\section*{Leveller depletion at an unpatterned wafer edge beside a patterned die}

\subsection*{Problem}

A leveller of bulk concentration $C_b$ diffuses with coefficient $D$ through a stagnant layer of thickness $\delta$ to a wafer. It is consumed there at the rate $kC$ per unit of true surface area. The ratio of true to projected area is $m$. Features are shallow, internally well mixed and much finer than $\delta$, so the wafer acts on the layer as a flat plane $z=0$ with consumption $mkC$ per unit of projected area. The state is steady, and $C=C_b$ at $z=\delta$.

The unpatterned edge, $x>0$, has $m=1$. The die, $x<0$, has $m=m_d=1+\varepsilon$ with $\varepsilon>0$. The border is straight, and in the model both regions continue without end.

(a) Derive the area-loading law and locate the assumption of lateral uniformity.
(b) Drop that assumption and derive the first correction over the edge, to first order in $\varepsilon$.
(c) Evaluate the correction and bound the error of the first-order result.

Use the assumed model values $D=200\ \mu\mathrm{m}^2/\mathrm{s}$, $k=2\ \mu\mathrm{m}/\mathrm{s}$, $\delta=50\ \mu\mathrm{m}$ and $m_d=1.2$.

\subsection*{Solution to (a): where the assumption enters}

In the steady state the concentration obeys
\begin{equation}
\frac{\partial^2 C}{\partial x^2}+\frac{\partial^2 C}{\partial z^2}=0,
\qquad
D\left.\frac{\partial C}{\partial z}\right|_{z=0}=m(x)\,k\,C(x,0).
\label{full}
\end{equation}
The assumption of lateral uniformity deletes the first term. The profile is then linear in $z$, its slope is $(C_b-C_s)/\delta$, and the surface condition becomes
\begin{equation}
\frac{D(C_b-C_s)}{\delta}=m\,k\,C_s
\quad\Longrightarrow\quad
C_s=\frac{C_b}{1+mk\delta/D}.
\label{law}
\end{equation}
This law is local: $C_s$ at a point depends on $m$ at that point alone. Over the edge it gives $C_s=C_b/(1+k\delta/D)$, whatever the die consumes. The deleted term carries leveller sideways from the edge to the die, and this transport is the correction sought.

\subsection*{Solution to (b): the first correction}

\textbf{Scaled problem.} Set
\begin{equation}
X=\frac{x}{\delta},\quad Z=\frac{z}{\delta},\quad c=\frac{C}{C_b},\quad
a=\frac{k\delta}{D},\quad u_0=\frac{1}{1+a},\quad u_d=\frac{1}{1+m_d a}.
\end{equation}
Here $u_0$ and $u_d$ are the surface values that the local law assigns to the edge and to the die. The corresponding linear profiles are
\begin{equation}
v_0=1-(1-u_0)(1-Z),\qquad v_d=1-(1-u_d)(1-Z).
\end{equation}
Let $w=v_0-c$ be the deficit relative to the edge profile, and let $H(-X)$ equal 1 over the die and 0 over the edge. The deficit satisfies Laplace's equation and vanishes at $Z=1$. Since $\partial v_0/\partial Z=a u_0$, subtraction of the two surface conditions gives
\begin{equation}
\frac{\partial w}{\partial Z}-a w=-\varepsilon a\,H(-X)\,c
\qquad (Z=0).
\label{exactw}
\end{equation}
No approximation has been made in this step. The right-hand side carries a factor $\varepsilon$, so to first order $c$ may be replaced there by $u_0$. The first-order deficit $w_1$ therefore obeys
\begin{equation}
\frac{\partial w_1}{\partial Z}-a w_1=-s\,H(-X),
\qquad s=\varepsilon a u_0=\frac{\varepsilon a}{1+a}
\qquad (Z=0).
\label{first}
\end{equation}

\textbf{Value at the border.} Add $w_1(X,Z)$ and its mirror image $w_1(-X,Z)$. The sum solves the problem with the uniform source $s$, whose bounded solution is $s(1-Z)/(1+a)$. At $X=0$ the two parts are equal, hence
\begin{equation}
w_1(0,Z)=\frac{s\,(1-Z)}{2(1+a)}.
\label{half}
\end{equation}

\textbf{Decay over the edge.} For $X>0$ the source is zero. Separated solutions that vanish at $Z=1$ and decay with $X$ are $e^{-\beta X}\sin\beta(1-Z)$. The surface condition requires
\begin{equation}
\beta\cos\beta+a\sin\beta=0 .
\label{roots}
\end{equation}
For positive $\beta$ this means $\beta\cot\beta=-a$. It has one root $\beta_n$ in each interval $(n-\frac12)\pi<\beta<n\pi$, $n=1,2,\dots$, because $\beta\cot\beta$ falls there from $0$ to $-\infty$ and is positive between these intervals, apart from its zeros and poles.

The functions $\sin\beta_n(1-Z)$ are the eigenfunctions of a Sturm--Liouville problem, so they are orthogonal and complete on $0<Z<1$. With $y=1-Z$ and condition (\ref{roots}), the integrals needed to expand (\ref{half}) are
\begin{equation}
\int_0^1 y\sin\beta_n y\,dy=\frac{\sin\beta_n}{\beta_n^2}-\frac{\cos\beta_n}{\beta_n}
=\frac{(1+a)\sin\beta_n}{\beta_n^2},
\end{equation}
\begin{equation}
\int_0^1 \sin^2\beta_n y\,dy=\frac12-\frac{\sin\beta_n\cos\beta_n}{2\beta_n}
=\frac{\beta_n^2+a^2+a}{2(\beta_n^2+a^2)}.
\end{equation}
The second integral uses $\sin^2\beta_n=\beta_n^2/(\beta_n^2+a^2)$, which follows from (\ref{roots}). The quotient of the integrals, multiplied by $s/[2(1+a)]$ and by the surface value $\sin\beta_n$, is the surface amplitude of mode $n$. It reduces to $s/(\beta_n^2+a^2+a)$, so
\begin{equation}
w_1(X,0)=s\,S(X),\qquad
S(X)=\sum_{n=1}^{\infty}\frac{e^{-\beta_n X}}{\beta_n^2+a^2+a}.
\label{series}
\end{equation}

\textbf{Corrected law.} Division by $u_0$ turns the deficit into a relative correction. Over the edge, to first order in $\varepsilon$,
\begin{equation}
C_s(x)=\frac{C_b}{1+k\delta/D}\left[1-E(x/\delta)\right],
\qquad E(X)=\varepsilon\,a\,S(X).
\label{corrected}
\end{equation}
The minus sign expresses the loss of leveller to the more strongly consuming die. At the border, (\ref{half}) gives the closed form
\begin{equation}
E(0)=\frac{\varepsilon a}{2(1+a)}.
\label{border}
\end{equation}
This is half the relative drop that the local law predicts, to first order in $\varepsilon$, between edge and die. It grows with $a$ and stays below $\varepsilon/2$. All terms of $S$ are positive and $\beta_1$ is the smallest root, so
\begin{equation}
E(X)\le \frac{\varepsilon a}{2(1+a)}\,e^{-\beta_1X}.
\label{envelope}
\end{equation}

\subsection*{Solution to (c): error bound and numbers}

\textbf{Comparison lemma.} Let $f$ satisfy Laplace's equation in the layer and vanish at $Z=1$. Let it approach, exponentially as $X\to\pm\infty$, non-negative multiples of $1-Z$. Suppose that $\partial f/\partial Z-\mu f\le0$ at $Z=0$, with $\mu(X)>0$. Then $f\ge0$.

\emph{Proof.} Put $f_-=\max(-f,0)$, multiply Laplace's equation by $f_-$ and integrate by parts:
\begin{equation}
\int|\nabla f_-|^2\,dX\,dZ=\int_{Z=0} f_-\frac{\partial f}{\partial Z}\,dX
\le\int_{Z=0}\mu f f_-\,dX=-\int_{Z=0}\mu f_-^2\,dX .
\end{equation}
The left side is not negative and the right side is not positive. Both vanish, so $f_-$ is constant, and its value at $Z=1$ makes it zero.

\textbf{Bounds on the concentration.} Take $\mu=a\,m(X)$. For $f=c-v_d$ the surface expression is $-a(m_d-m)u_d\le0$. For $f=v_0-c$ it is $-a(m-1)u_0\le0$. The lemma gives $v_d\le c\le v_0$, hence $u_d\le c\le u_0$ at the surface.

\textbf{Bounds on the deficit.} Now take $\mu=a$ and compare (\ref{exactw}) with (\ref{first}). For $f=w_1-w$ the surface expression is $-\varepsilon aH(-X)(u_0-c)\le0$. For $f=w-(u_d/u_0)w_1$ it is $-\varepsilon aH(-X)(c-u_d)\le0$. Therefore
\begin{equation}
\frac{1+a}{1+m_d a}\,w_1\;\le\; w\;\le\; w_1 .
\label{bracket}
\end{equation}
The full correction, with all orders in $\varepsilon$, lies between these limits.

\textbf{Numbers.} The assumed values give $a=0.500$ and $\varepsilon=0.200$. The local law (\ref{law}) with $m=1$ yields $C_s/C_b=0.667$ over the edge. The first root of (\ref{roots}) is $\beta_1=1.84$, and the lower factor in (\ref{bracket}) is $0.938$. The border row of the table follows from (\ref{border}). The other rows use the first six terms of (\ref{series}). Since $\beta_n>(n-\frac12)\pi$, the omitted terms are bounded by a geometric series, which at $X\ge\frac12$ is less than one ten-thousandth of the sum at $X=\frac12$.

\begin{center}
\begin{tabular}{cccc}
$x/\delta$ & $x$ ($\mu$m) & reduction of $C_s$, first order (\%) & lower bound, all orders (\%)\\
\hline
$0$ & $0$ & 3.33 & 3.12\\
$1/2$ & 25 & 1.01 & 0.946\\
$1$ & 50 & 0.390 & 0.366\\
$2$ & 100 & 0.0616 & 0.0578
\end{tabular}
\end{center}

The first-order column is also the upper bound for all orders. At the border, $C_s/C_b$ therefore lies between $0.6444$ and $0.6458$, instead of the local value $0.6667$.

The constant surface concentration of the local law is compared with the first-order result and the upper bound for all orders, over the edge at fixed $a=0.500$ and $\varepsilon=0.200$. Both curves lie furthest below the local value at the border and approach it within about two layer thicknesses, and the gap between them is much smaller than their departure from the local law. In the plotted series, the terms beyond the sixth are replaced by a smooth estimate, which matters only close to the border.

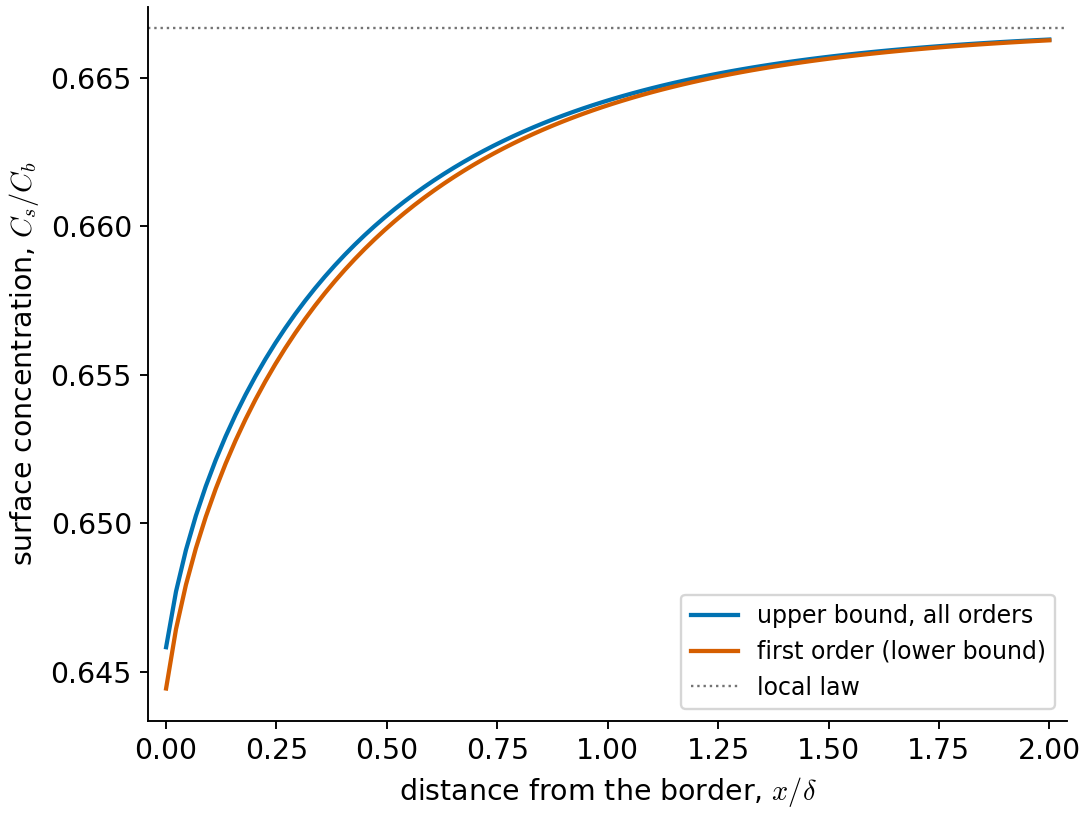

For a given tolerance of $0.1\,\%$ on $C_s$, the envelope (\ref{envelope}) supplies a sufficient distance from the die:
\begin{equation}
x\ge\frac{\delta}{\beta_1}\ln\frac{\varepsilon a}{2(1+a)\,\tau},
\qquad \tau=\frac{0.1}{100}.
\end{equation}
It equals $95.5\ \mu$m in this model.

\textbf{Answer.} Lateral uniformity enters where $\partial^2C/\partial x^2$ is deleted. Without it, the die lowers the leveller concentration over the $m=1$ edge by the fraction $\varepsilon a\,S(x/\delta)$ to first order in $\varepsilon$. In the model this fraction is $3.33\,\%$ at the border and $0.390\,\%$ one layer thickness away.